Force theorem for channel-interface roughness scattering

1. Result and conventions

Electrons fill the half-space z > 0 and an infinite barrier fills z < 0. The z axis points from the gate oxide into the semiconductor. One subband is occupied. Its envelope ψ(z) is real, obeys ψ(0) = 0, decays for large z, and is normalised by ∫₀^∞ ψ² dz = 1. A prime denotes d/dz. The envelope satisfies

−(ħ²/2m_z) ψ″ + V ψ = E ψ.   (1)

Here m_z is the confinement mass and V(z) is the electron's potential energy. The elementary charge e is positive. N_inv is the inversion density per area, and N_dep > 0 is the density of ionised acceptors per area. The semiconductor's absolute permittivity is ε_s = ε_r ε₀.

If several valleys are occupied, all share the same ψ and E. The acceptor charge lies deeper than the electrons. Poisson's equation and the field below the channel are then

V″ = −(e²/ε_s) N_inv ψ²,   V′ → e² N_dep/ε_s beyond the electrons.   (2)

The electric field is F(z) = V′(z)/e. It points into the semiconductor and pushes electrons toward the barrier.

Roughness moves the barrier from z = 0 to z = Δ(r), where r is the in-plane position. Positive Δ means displacement into the semiconductor. The potential V(z) stays fixed in the laboratory frame and is continued smoothly across z = 0. The in-plane response of the electrons enters later through a static screening function ε(q).

With in-plane area A, the unperturbed states are

Φ_k = ψ(z) exp(ik·r)/√A,   ε_k = E + ħ²k²/2m_d,

where m_d is the in-plane mass. Let Δ_q = ∫ Δ(r) exp(−iq·r) d²r and q = k′ − k. To first order in Δ, the unscreened matrix element from k to k′ is M Δ_q/A. The quantity M is the matrix element per unit displacement, and it has the dimension of a force. The force theorem states

M = (ħ²/2m_z) ψ′(0)² = e² (N_dep + N_inv/2)/ε_s.   (3)

The corresponding effective field is

F_eff = M/e = e (N_dep + N_inv/2)/ε_s.

At fixed in-plane momentum, masses, roughness spectrum and screening, the roughness-limited mobility obeys

μ ∝ 1/M² ∝ 1/F_eff².   (4)

Two derivations follow. The first moves with the wall and averages the force on an electron. The second stays in the laboratory frame and balances stresses at the wall.

2. First derivation: coordinates that follow the wall

Step 1: flatten the wall. Introduce u = z − Δ(r) and write Ψ(r,z) = Φ(r,u). The barrier is now at u = 0. This change of variables has unit Jacobian, so the normalisation is unchanged. The in-plane Laplacian becomes

∇²Ψ = ∇²Φ − 2∇Δ·∇∂_uΦ − (∇²Δ) ∂_uΦ + |∇Δ|² ∂_u²Φ.

On the right, ∇ acts at fixed u. The potential expands as

V(u + Δ) = V(u) + Δ V′(u) + terms of second order.

The first-order perturbation is therefore

H₁ = Δ(r) V′(u) + (ħ²/2m_d) [2∇Δ·∇ + ∇²Δ] ∂_u.   (5)

Step 2: take the matrix element within the subband. Every term in the square bracket is multiplied by

∫₀^∞ ψ ψ′ du = [ψ²/2]₀^∞ = 0.

The gradient terms thus drop out for every q. What remains is

⟨k′|H₁|k⟩ = (Δ_q/A) ∫₀^∞ V′ ψ² du,

so that

M = ∫₀^∞ V′ ψ² dz.   (6)

The roughness matrix element per unit displacement is the mean electrostatic force that presses an electron against the barrier.

Step 3: relate this force to the slope at the wall. Multiply equation (1) by ψ′ and integrate from 0 to ∞. The three terms are

−(ħ²/2m_z) ∫ ψ″ψ′ dz = −(ħ²/4m_z) [ψ′²]₀^∞ = (ħ²/4m_z) ψ′(0)²,

∫ V ψψ′ dz = [Vψ²/2]₀^∞ − ½ ∫ V′ψ² dz = −½ ∫ V′ψ² dz,

E ∫ ψψ′ dz = 0.

The boundary terms vanish because ψ(0) = 0 and ψ decays. Adding the terms gives

(ħ²/2m_z) ψ′(0)² = ∫₀^∞ V′ψ² dz = M.   (7)

Step 4: average the force. Define the fraction of inversion charge deeper than z by

P(z) = ∫_z^∞ ψ(s)² ds.

Integrating equation (2) from z to the region below the channel gives

V′(z) = (e²/ε_s) [N_dep + N_inv P(z)].   (8)

Since P′ = −ψ², the mean of P is

∫₀^∞ P ψ² dz = −∫₀^∞ P P′ dz = [P(0)² − P(∞)²]/2 = 1/2.

Inserting equation (8) into equation (6) now gives

M = (e²/ε_s)(N_dep + N_inv/2).

The factor 1/2 follows for every normalised ψ, because its detailed shape cancels from the mean of P.

Step 5: obtain the relaxation time. Let the roughness be statistically uniform and isotropic, with power spectrum S(q) defined by ⟨|Δ_q|²⟩ = A S(q). The brackets here denote an average over roughness. Screening divides the matrix element by ε(q). Fermi's golden rule, with the momentum-loss factor 1 − cos θ, gives

1/τ(k) = (2π/ħ) Σ_k′ [M² S(q)/(A ε(q)²)] (1 − cos θ) δ(ε_k − ε_k′).

Here θ is the angle between k and k′. The scattering is elastic, so q = 2k sin(θ/2). Replace Σ_k′ by A∫d²k′/(4π²) and use the delta function to integrate over k′. The result is

1/τ(k) = (m_d M²/2πħ³) ∫₀^2π [S(q)/ε(q)²] (1 − cos θ) dθ.   (9)

The mobility of carriers at wavenumber k is μ(k) = eτ(k)/m_d. With k, m_d, S and ε fixed, equation (9) gives μ(k) ∝ 1/M². An average of μ(k) over a fixed carrier distribution has the same scaling. This completes the first derivation.

3. Second derivation: boundary coupling and stress balance

Step 1: transfer the boundary condition to the flat plane. The laboratory-frame wave function Ψ(r,z,t) vanishes on z = Δ(r). Continue it smoothly to z = 0 where Δ is positive. A first-order expansion gives

0 = Ψ(r,Δ,t) = Ψ(r,0,t) + Δ(r) ∂_zΨ(r,0,t),

and hence

Ψ(r,0,t) = −Δ(r) ∂_zΨ(r,0,t).   (10)

Step 2: project onto an unperturbed state. Define a_k′(t) = ∫ Φ_k′* Ψ d²r dz over the region z > 0. The Schrödinger equation and two integrations by parts in z leave a contribution from the plane z = 0. The corresponding in-plane boundary terms cancel for periodic boundaries. Therefore

iħ da_k′/dt = ε_k′ a_k′ − (ħ²/2m_z) ∫ ∂_zΦ_k′*(r,0) Ψ(r,0,t) d²r.

Substitution of equation (10) changes the minus sign to a plus sign:

iħ da_k′/dt = ε_k′ a_k′ + (ħ²/2m_z) ∫ Δ(r) ∂_zΦ_k′*(r,0) ∂_zΨ(r,0,t) d²r.

The integral already contains one factor Δ. To first order, its remaining factor can use Ψ = Σ_k a_k Φ_k within the occupied subband. The equation becomes

iħ da_k′/dt = ε_k′ a_k′ + Σ_k [(ħ²/2m_z) ψ′(0)² Δ_q/A] a_k.   (11)

The coefficient in square brackets is the roughness matrix element. It gives

M = (ħ²/2m_z) ψ′(0)²

without taking an average of the electrostatic force.

Step 3: define the electron stress. For the whole electron layer, define the momentum flux per area

Π(z) = N_inv (ħ²/2m_z)(ψ′² − ψψ″).

Differentiation gives

Π′ = N_inv (ħ²/2m_z)(ψ′ψ″ − ψψ‴).

Equation (1) gives ψ″ = (2m_z/ħ²)(V − E)ψ. Differentiating that relation and substituting both derivatives cancels the terms containing V − E. What remains is

Π′ = −N_inv V′ψ² = −N_inv eFψ².   (12)

Step 4: balance it with the electric stress. Equation (2) gives F′ = −eN_inv ψ²/ε_s. Thus

(ε_s F²/2)′ = ε_s F F′ = −N_inv eFψ².   (13)

The right-hand sides of equations (12) and (13) are equal. The difference Π − ε_sF²/2 is therefore constant throughout the channel.

At the wall, ψ(0) = 0 and Π(0) = N_inv M. Below the channel, Π = 0. Let F₀ be the field at the wall and F_d the field below the electrons. Gauss's law gives

F₀ = e(N_dep + N_inv)/ε_s,   F_d = eN_dep/ε_s.

Equating the conserved difference at these two positions yields

N_inv M = (ε_s/2)(F₀² − F_d²)
= (e²/2ε_s)[(N_dep + N_inv)² − N_dep²]
= (e²/ε_s) N_inv (N_dep + N_inv/2).

Division by N_inv gives equation (3). Factoring F₀² − F_d² also gives M/e = (F₀ + F_d)/2. The effective field is thus the arithmetic mean of the fields on the two sides of the inversion layer.

Step 5: scale the transport equation. The golden rule applied to equation (11), with screening included, gives a transition rate W_kk′ = M² w_kk′. The factor

w_kk′ = (2π/ħ) [S(q)/(A ε(q)²)] δ(ε_k − ε_k′)

does not contain M. Let a weak in-plane field Fₓ change the equilibrium occupation f₀ by g_k. The linear, steady Boltzmann equation is

(eFₓ/ħ) ∂f₀/∂kₓ = M² Σ_k′ w_kk′ (g_k − g_k′).   (14)

If G_k solves this equation with M² replaced by 1 in the chosen force unit, then g_k = G_k/M², where M is expressed in that unit. Take S(q)/ε(q)² > 0. A solution with zero left-hand side is constant on each energy contour, as follows by multiplying the equation by g_k and summing over k. Such a solution carries no current, because velocities at k and −k are opposite. The current is therefore determined by equation (14) and scales as 1/M². At fixed N_inv and Fₓ, the mobility has the same scaling. This proves equation (4) without introducing a relaxation time.

4. What each route assumes

Both routes use these premises:

• The barrier is infinite, and one envelope ψ describes all occupied states.
• The displacement is treated to first order, and coupling to other subbands is omitted.
• The electrostatic potential obeys equation (2), with the acceptor charge below the electrons.
• The bare potential stays fixed when the wall moves. Electron response is represented by ε(q).
• Scattering is elastic and follows the golden rule, with no coupling between valleys.

The first route also expands V(u + Δ) to first order in Δ. Its explicit relaxation time requires an isotropic in-plane mass and isotropic roughness.

The second route instead expands the wave function about the flat plane z = 0. Its transport step uses a weak driving field and a positive screened roughness spectrum. It does not need a relaxation time or an isotropic roughness spectrum.

An additional potential energy U(z), such as an image potential, changes the balance. If Uψ² vanishes at both ends, repeating step 3 of the first derivation gives

(ħ²/2m_z) ψ′(0)² = ∫ V′ψ² dz + ∫ U′ψ² dz.

The electrostatic expression in equation (3) then equals the wall-slope expression if the last integral is zero. The present result sets U = 0. Under that premise, the oxide permittivity does not occur in M. Any dependence of ε(q) on the gate stack is held fixed in equation (4).

5. Numbers for a Si(100) electron channel

Consider N_inv = 3 × 10¹² cm⁻² and N_dep = 3 × 10¹² cm⁻². The compiled static dielectric constant of Si at 300 K is ε_r = 11.7 (Ioffe Institute). Equation (3) gives the following values.

Field at the wall: 0.928 MV/cm
Field below the electrons: 0.464 MV/cm
Effective field F_eff: 0.696 MV/cm
Depletion contribution to M: 46.4 meV/nm
Inversion contribution to M: 23.2 meV/nm
Total M: 69.6 meV/nm

For an assumed confinement mass m_z = 0.9 m_e, where m_e is the free-electron mass, the wall slope satisfies ψ′(0)² = 2m_zM/ħ² = 1.64 nm⁻³. The mass is needed for this slope, while it cancels from the electrostatic expression for M.

A mobility requires a roughness model. Assume the height correlation D² exp(−r²/L²), with D = 0.3 nm and L = 1.5 nm. Its spectrum is

S(q) = πD²L² exp(−q²L²/4).

Further assume m_d = 0.2 m_e, k = 0.3 nm⁻¹ and ε(q) = 1. With b = k²L²/2, equation (9) becomes

1/τ = (π m_d M²D²L²/ħ³) exp(−b) [I₀(b) − I₁(b)],

where I₀ and I₁ are modified Bessel functions. The model mobility at this wavenumber is 832 cm²/(V s).

Now change N_dep to 6 × 10¹² cm⁻² while keeping N_inv and the other model inputs fixed. The effective field becomes 1.16 MV/cm and the model mobility becomes 300 cm²/(V s). The ratio of new to old mobility is

[(N_dep,old + N_inv/2)/(N_dep,new + N_inv/2)]² = 0.360.

The fixed-momentum condition matters when N_inv itself changes. For a zero-temperature gas with total spin and valley degeneracy g, N_inv = gk_F²/(4π). A change in N_inv then changes the Fermi wavenumber k_F, and equation (9) samples the roughness at different q. A change in N_dep at constant N_inv isolates the field factor if S and ε are also held fixed.

Step 5 of the first derivation is illustrated by plotting the model mobility from equation (9) against N_dep for three values of N_inv, with k = 0.3 nm⁻¹, m_d = 0.2 m_e, D = 0.3 nm, L = 1.5 nm and ε(q) = 1 held fixed. Each curve falls slowly while N_dep is well below N_inv/2 and steepens towards N_dep⁻² as the depletion charge takes over the effective field. At equal N_dep, a larger N_inv gives a lower mobility, and the curves draw together as N_dep grows.

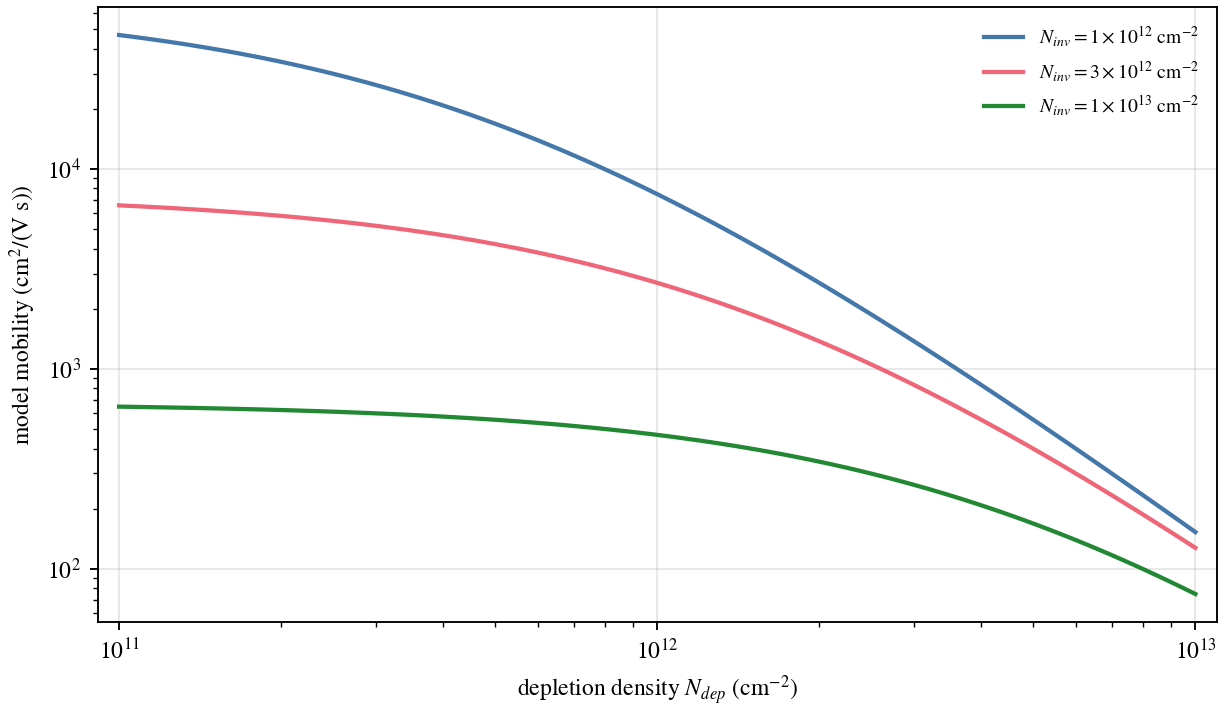

6. Check of the wall force and its sign

Use dimensionless units in which ħ²/2m_z = 1, and take V = z². With a wall at z = 0, the lowest state is

ψ = 2π^(−1/4) z exp(−z²/2),   E = 3.

Its wall slope and mean force agree:

ψ′(0)² = ∫₀^∞ 2zψ² dz = 4/√π = 2.26.

For a wall at z = Δ, the decaying solution is exp(−z²/2) H_ν(z), where H_ν is the Hermite function and E = 2ν + 1. The energy follows from H_ν(Δ) = 0. Solving this condition for Δ = +0.01 and Δ = −0.01 gives

[E(+Δ) − E(−Δ)]/(2Δ) = 2.26.

The positive slope confirms that displacement into the semiconductor raises the energy. Its value agrees with both expressions for the wall force.